# Length-gauge Pauli–Fierz Hamiltonian: limits and scaling

## Problem

A neutral molecule sits at the antinode of one mode of a half-wavelength Fabry–Perot cavity. Derive the length-gauge Hamiltonian and find its dimensionless parameters for a harmonic vibration. Obtain the small and large regimes of each parameter with their leading corrections, locate the crossovers, and evaluate them for a model of H₂O.

**Premises.** Units are SI. The particles are nonrelativistic and spinless, with charges $e_i$, masses $m_i$, Coulomb energy $W$ and dipole $\boldsymbol\mu=\sum_i e_i\mathbf r_i$. The molecular Hamiltonian is $H_M=\sum_i\mathbf p_i^2/2m_i+W$.

One lossless mode is kept, with frequency $\omega=ck$ and profile $\mathbf u f(\mathbf r)$, where $\mathbf u$ is a real unit vector and $f=1$ at the antinode. The volume is the effective mode volume $V=\int f^2d^3r$. The mirror spacing is $L=\pi/k$, and we take $V=L^3$.

Near the molecule $f=\cos ky$, with $y$ measured along the cavity axis from the antinode. For charges within a distance $\ell$ of that point, $1-f\le(k\ell)^2/2$. The long-wavelength limit requires $k\ell\ll1$ and sets $f=1$ on all of them.

**Model.** H₂O is represented by one harmonic vibration at fixed molecular position and orientation, with no other degree of freedom. Its displacement is $s$, its mass $m$ and its frequency $\omega_0$. The dipole lies along $\mathbf u$ and equals $\mu_p+Zs$, with $Z=ze$. The assumed parameters are:

- wavenumber $\omega_0/2\pi c=$ 1600 cm⁻¹ and mass $m=$ 1 amu;
- charge number $z=$ 0.3 and permanent dipole $\mu_p=$ 2 D;
- size $\ell=$ 0.2 nm.

All numerical results belong to this model.

## Solution

### (a) The transformation

Let $\xi$ and $\Pi$ be the mode coordinate and momentum, with $[\xi,\Pi]=i\hbar$. In the Coulomb gauge the fields at the molecule are $\mathbf A=\boldsymbol\lambda\xi$ and $\mathbf E_\perp=-\boldsymbol\lambda\Pi$, where $\boldsymbol\lambda=\mathbf u/\sqrt{\varepsilon_0V}$. The minimal-coupling Hamiltonian is

$$H_C=\sum_i\frac{(\mathbf p_i-e_i\mathbf A)^2}{2m_i}+W+\frac12\left(\Pi^2+\omega^2\xi^2\right).$$

The unitary $U=\exp(-i\boldsymbol\mu\cdot\mathbf A/\hbar)$ commutes with all coordinates and shifts the momenta:

$$U\mathbf p_iU^\dagger=\mathbf p_i+e_i\mathbf A,\qquad U\Pi U^\dagger=\Pi+\boldsymbol\lambda\cdot\boldsymbol\mu .$$

Define $q=-\Pi/\omega$ and $p=\omega\xi$, so that $[q,p]=i\hbar$. Then $H=UH_CU^\dagger$ is

$$\boxed{H=H_M+\frac{p^2}{2}+\frac12\left(\omega q-\boldsymbol\lambda\cdot\boldsymbol\mu\right)^2}\tag{1}$$

With $q=\sqrt{\hbar/2\omega}\,(a+a^\dagger)$, expanding the square gives

$$H=H_M+\hbar\omega\left(a^\dagger a+\tfrac12\right)-\sqrt{\frac{\hbar\omega}{2}}\,\boldsymbol\lambda\cdot\boldsymbol\mu\,(a+a^\dagger)+\frac12(\boldsymbol\lambda\cdot\boldsymbol\mu)^2.\tag{2}$$

The last two terms are the bilinear coupling and the dipole self-energy.

The transformed electric field is $U\mathbf E_\perp U^\dagger=\boldsymbol\lambda(\omega q-\boldsymbol\lambda\cdot\boldsymbol\mu)$. The part of the polarisation carried by the mode is $\mathbf P_\perp=\varepsilon_0\boldsymbol\lambda(\boldsymbol\lambda\cdot\boldsymbol\mu)$. Hence the displacement field is $\mathbf D_\perp=\varepsilon_0\omega\boldsymbol\lambda q$, proportional to $q$.

For a neutral molecule the centre of mass separates from (1). In any normalisable eigenstate of the remaining motion, the commutator $[H,p]=i\hbar\omega(\omega q-\boldsymbol\lambda\cdot\boldsymbol\mu)$ has zero mean, so

$$\omega\langle q\rangle=\boldsymbol\lambda\cdot\langle\boldsymbol\mu\rangle.\tag{3}$$

The mean transverse electric field therefore vanishes at every coupling strength.

### (b) Dimensional analysis

Write $\lambda=|\boldsymbol\lambda|$. By (1), both $\omega q$ and $\lambda\mu_p$ have the dimension of the square root of an energy. Introduce $X=\sqrt m\,s$, its momentum $P$, and the shifted coordinate $q'=q-\lambda\mu_p/\omega$. The model Hamiltonian becomes

$$H=\frac{P^2+p^2}{2}+\frac{\omega_0^2X^2}{2}+\frac12(\omega q'-\Omega X)^2,\qquad \Omega^2=\frac{Z^2}{\varepsilon_0mV}.\tag{4}$$

Measuring $X$ and $q$ in units of $\sqrt{\hbar/\omega_0}$ and energy in units of $\hbar\omega_0$ leaves three dimensionless groups:

$$r=\frac{\omega}{\omega_0},\qquad \eta=\frac{\Omega}{2\omega_0},\qquad n_p=\frac{\lambda^2\mu_p^2}{2\hbar\omega}.$$

The permanent dipole has dropped out of (4), so the spectrum is independent of $n_p$. In terms of the static polarisability $\alpha_s=Z^2/m\omega_0^2$,

$$\eta^2=\frac{V_c}{V},\qquad V_c=\frac{\alpha_s}{4\varepsilon_0}.$$

The zero-point amplitude is $s_0=\sqrt{\hbar/2m\omega_0}$, the transition dipole is $d=Zs_0$, and the vacuum field is $\mathcal E=\lambda\sqrt{\hbar\omega/2}$. The bilinear matrix element in (2) then has magnitude $d\mathcal E=\hbar\omega_0\eta\sqrt r$.

For the half-wavelength cavity, insert $V=(\pi c/\omega)^3$ and $e^2=4\pi\varepsilon_0\hbar c\alpha$, with $\alpha$ the fine-structure constant and $k_0=\omega_0/c$:

$$\eta=\eta_0r^{3/2},\qquad \eta_0=\frac z\pi\sqrt{\frac{\alpha\hbar\omega_0}{mc^2}}=\frac{z\sqrt{2\alpha}}{\pi}\,k_0s_0.\tag{5}$$

For $z\le1$, the long-wavelength condition $k_0s_0\ll1$ thus forces $\eta_0\ll1$ for one molecule in this cavity.

The values at resonance, $r=1$, follow; $a_0$ and $E_h$ are the Bohr radius and the hartree.

| Quantity | Value |
|---|---|
| Mirror spacing $L_0=\pi/k_0$ | 3.12 µm |
| Mode volume $V$ | 30.5 µm³ |
| Profile variation $(k_0\ell)^2/2$ | 2.02 × 10⁻⁸ |
| $\lambda$ in atomic units, $\lambda ea_0/\sqrt{E_h}$ | 2.47 × 10⁻⁷ |
| Vacuum field $\mathcal E$ | 7670 V/m |
| Transition dipole $d$ | 0.148 D |
| Coupling $\eta_0$ | 1.19 × 10⁻⁷ |

### (c) Normal modes

The potential in (4) is a quadratic form in $(X,q')$ with matrix

$$K=\begin{pmatrix}\omega_0^2+\Omega^2&-\omega\Omega\\-\omega\Omega&\omega^2\end{pmatrix}.$$

Its trace and determinant give $\omega_+^2+\omega_-^2=\omega_0^2+\omega^2+\Omega^2$ and $\omega_+\omega_-=\omega_0\omega$. Put $\sigma=\omega+\omega_0$ and $\delta=\omega-\omega_0$. Forming $(\omega_+\pm\omega_-)^2$ yields the polariton frequencies

$$\omega_\pm=\frac12\left(\sqrt{\sigma^2+\Omega^2}\pm\sqrt{\delta^2+\Omega^2}\right).\tag{6}$$

Each square root has its own crossover, the first at $\Omega=\sigma$ and the second at $\Omega=|\delta|$.

### (d) Small and large coupling

At resonance, (6) reduces to $\omega_\pm=\omega_0(\sqrt{1+\eta^2}\pm\eta)$, so the splitting is $\Omega$ for every $\eta$. For $\eta\ll1$,

$$\frac{\omega_\pm}{\omega_0}=1\pm\eta+\frac{\eta^2}{2}+O(\eta^4).$$

For $\eta\gg1$,

$$\frac{\omega_+}{\omega_0}=2\eta+\frac1{2\eta}+O(\eta^{-3}),\qquad \frac{\omega_-}{\omega_0}=\frac1{2\eta}-\frac1{8\eta^3}+O(\eta^{-5}).$$

The lower frequency tends to zero and stays positive. The crossover $\eta=1$ corresponds to $V=V_c=$ 0.432 Å³. This is smaller than $\ell^3$, so one model molecule cannot reach it in a mode that is uniform over that volume.

To isolate the role of the self-energy, delete it from (2). The term $\Omega^2$ disappears from $K$, and the determinant becomes $\omega^2(\omega_0^2-\Omega^2)$. For $\eta>1/2$ the potential is then unbounded below. At resonance and small $\eta$ the frequencies become

$$\omega_0\sqrt{1\pm2\eta}=\omega_0\left(1\pm\eta-\frac{\eta^2}{2}+\dots\right).$$

The deletion preserves the first-order splitting and reverses the sign of the second-order shift.

Compared with the full frequencies $\omega_0(\sqrt{1+\eta^2}\pm\eta)$, those without the self-energy start with the same slopes but lie lower, as the plot against $\eta$ at resonance, $r=1$, shows. Without the self-energy the lower frequency reaches zero at $\eta=1/2$ and is imaginary beyond, where its vanishing real part is drawn. The full lower branch stays positive through the crossover at $\eta=1$, while the upper one approaches $2\eta\omega_0$.

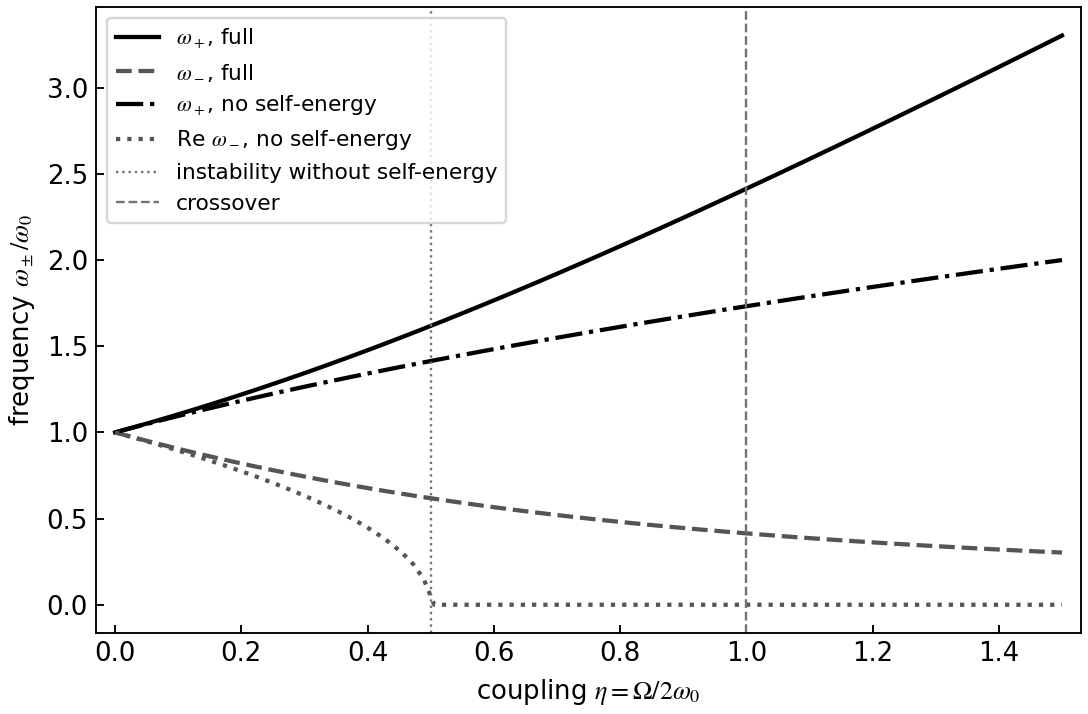

### (e) Small and large detuning

Here $\Omega$ is held fixed while $\omega$ varies. For $|\delta|\ll\Omega$ the splitting is $\Omega+\delta^2/2\Omega+\dots$. For $|\delta|\gg\Omega$, expanding both roots in (6) gives a vibration-like and a cavity-like branch:

$$\omega_{\rm vib}\simeq\omega_0+\frac{\Omega^2\omega_0}{2(\omega_0^2-\omega^2)},\qquad \omega_{\rm cav}\simeq\omega-\frac{\Omega^2\omega}{2(\omega_0^2-\omega^2)}.$$

For $\Omega\ll\sigma$, the shifts change from linear to quadratic in $\Omega$ around $|\delta|=\Omega$. Since $\omega\propto1/L$, this detuning corresponds, to first order, to a mirror displacement $2\eta_0L_0=$ 7.44 × 10⁻⁴ nm for one molecule.

**Slow mode.** Define $\omega_L^2=\omega_0^2+\Omega^2$. For $\omega\ll\omega_L$,

$$\omega_+\simeq\omega_L\left(1+\frac{\omega^2\Omega^2}{2\omega_L^4}\right),\qquad \omega_-\simeq\frac{\omega\omega_0}{\omega_L}\left(1-\frac{\omega^2\Omega^2}{2\omega_L^4}\right).$$

The self-energy stiffens the vibration to $\omega_L$. The cavity frequency is divided by $\omega_L/\omega_0=\sqrt{1+\alpha_s/\varepsilon_0V}$.

**Fast mode.** For $\omega\gg\omega_L$,

$$\omega_+\simeq\omega\left(1+\frac{\Omega^2}{2\omega^2}\right),\qquad \omega_-\simeq\omega_0\left(1-\frac{\Omega^2}{2\omega^2}\right).$$

The bare vibrational frequency is recovered as $\omega\to\infty$, because the bilinear coupling cancels the stiffening. The two asymptotes of $\omega_-$ meet at $\omega=\omega_L$. There the diagonal elements of $K$ are equal, and both modes contain $X$ and $q'$ with equal weight.

### (f) Ground-state energy

Write $S=\omega_++\omega_-=\sqrt{\sigma^2+\Omega^2}$. The single-mode shift of the zero-point energy is $\Delta E=\hbar(S-\sigma)/2$, with the limits

$$\Delta E\simeq\frac{\hbar\Omega^2}{4\sigma}\left(1-\frac{\Omega^2}{4\sigma^2}\right)\quad(\Omega\ll\sigma),\qquad \Delta E\simeq\frac\hbar2\left(\Omega-\sigma+\frac{\sigma^2}{2\Omega}\right)\quad(\Omega\gg\sigma).\tag{7}$$

Perturbation theory on (2) identifies the contributions of order $\lambda^2$. The self-energy enters in first order. The bilinear term enters in second order, through intermediate states at $\hbar\omega$ and $\hbar\sigma$:

$$\Delta E\simeq\frac{\lambda^2}{2}(\mu_p^2+d^2)-\frac{\lambda^2}{2}\left(\mu_p^2+\frac{\omega}{\sigma}d^2\right)=\frac{\hbar\Omega^2}{4\sigma}.$$

At resonance the two cancelling permanent-dipole terms each have magnitude 5.14 × 10⁻¹³ eV, and the net shift is 1.41 × 10⁻¹⁵ eV.

If the mirrors are moved with $V=L^3$, then $r=L_0/L$, and (5) with the leading term of (7) gives

$$\Delta E\simeq\hbar\omega_0\eta_0^2\,\frac{r^3}{1+r}.$$

This requires $2\eta_0r^{3/2}\ll1+r$ and $rk_0\ell\ll1$. In a long cavity the last factor is $r^3(1-r+\dots)$, so $\Delta E\propto L^{-3}$. In a short cavity it is $r^2(1-1/r+\dots)$, so $\Delta E\propto L^{-2}$. The crossover lies at $L=L_0$.

### (g) Ground-state quanta and the permanent dipole

The Gaussian ground state of (4) has $\langle X\rangle=\langle q'\rangle=0$, in agreement with (3). The mean displacement field is $\mu_p/V$ along $\mathbf u$. Divided by $\varepsilon_0$ it equals 0.0247 V/m, while the mean transverse electric field is zero.

The coordinate and momentum covariance matrices are $\hbar K^{-1/2}/2$ and $\hbar K^{1/2}/2$. The Cayley–Hamilton theorem gives $K^{1/2}=(K+\omega_0\omega\mathbb 1)/S$, and therefore

$$\langle p^2\rangle=\frac{\hbar\omega\sigma}{2S},\quad \omega^2\langle q'^2\rangle=\frac{\hbar\omega}{2S}\left(\sigma+\frac{\Omega^2}{\omega_0}\right),\quad \langle(\omega q'-\Omega X)^2\rangle=\frac{\hbar\omega}{2S}\left(\sigma+\frac{\Omega^2}{\omega}\right).$$

Let $n_a=\langle a^\dagger a\rangle$, so that $\hbar\omega(n_a+\tfrac12)=\tfrac12\langle p^2+\omega^2q^2\rangle$. The Coulomb-gauge photon number $n_C$ follows from the same expression with $\omega q$ replaced by $\omega q-\boldsymbol\lambda\cdot\boldsymbol\mu$. Thus

$$n_a=n_p+\frac{2\sigma+\Omega^2/\omega_0}{4S}-\frac12,\qquad n_C=\frac{2\sigma+\Omega^2/\omega}{4S}-\frac12.$$

To order $\eta^2$ at fixed $r$,

$$n_a\simeq\frac{\eta^2}{r}\frac{\mu_p^2}{d^2}+\frac{\eta^2r}{(1+r)^2},\qquad n_C\simeq\frac{\eta^2}{r(1+r)^2}.$$

The first term of $n_a$ is $n_p$, and it exceeds the second when $\mu_p/d>r/(1+r)$. The model has $\mu_p/d=$ 13.5, which gives $n_a/n_C=$ 732 at resonance. Its $n_a$ is thus dominated by the static displacement of $q$.

At resonance and arbitrary coupling, $n_C=(\sqrt{1+\eta^2}-1)/2$. This behaves as $\eta^2/4-\eta^4/16$ for small $\eta$ and as $(\eta-1)/2+1/4\eta$ for large $\eta$, where the last term means $1/(4\eta)$.

### (h) Many molecules

Take $N$ identical model molecules with no direct interaction. Molecule $j$ is fixed at $\mathbf R_j$, with its dipole at an angle $\theta_j$ to $\mathbf u$. The transformation of part (a), with exponent $-i\sum_j\boldsymbol\mu_j\cdot\mathbf A(\mathbf R_j)/\hbar$, replaces $X$ in the coupling by $\sum_jw_jX_j$, where $w_j=f(\mathbf R_j)\cos\theta_j$. The permanent dipoles are again absorbed into $q'$.

An orthogonal change of the $X_j$ leaves $N-1$ uncoupled vibrations at $\omega_0$. The remaining one obeys (4) with $\Omega_N^2=\Omega^2\sum_jw_j^2$.

For a uniform number density $\rho$ and isotropic orientations, replace the sum by its mean, $\rho V/3$. The mode volume cancels:

$$\Omega_N^2=\frac{\rho Z^2}{3\varepsilon_0m},\qquad \eta_N=\frac{\Omega_N}{2\omega_0}=\sqrt{\frac{\rho}{\rho_c}},\qquad \rho_c=\frac{3}{V_c}.$$

The crossover density is $\rho_c=$ 6.94 × 10²⁴ cm⁻³. The table compares one aligned molecule with two assumed densities at resonance. The midpoint of the doublet lies above $\omega_0$ by $\Delta E/\hbar$.

| Case | $\eta$ or $\eta_N$ | Splitting (cm⁻¹) | Midpoint shift (cm⁻¹) | $n_C$ |
|---|---|---|---|---|
| One molecule | 1.19 × 10⁻⁷ | 3.81 × 10⁻⁴ | 1.13 × 10⁻¹¹ | 3.54 × 10⁻¹⁵ |
| $\rho=$ 10¹⁹ cm⁻³ | 0.00120 | 3.84 | 0.00115 | 3.60 × 10⁻⁷ |
| $\rho=$ 3 × 10²² cm⁻³ | 0.0658 | 210 | 3.46 | 0.00108 |

All three couplings are below $1/10$, on the small-coupling side of the crossover. There the splitting grows as $\sqrt\rho$ and the midpoint shift as $\rho$. By (7), the leading relative correction to the latter is $-\eta_N^2/4$, of magnitude 0.108 % at the higher density.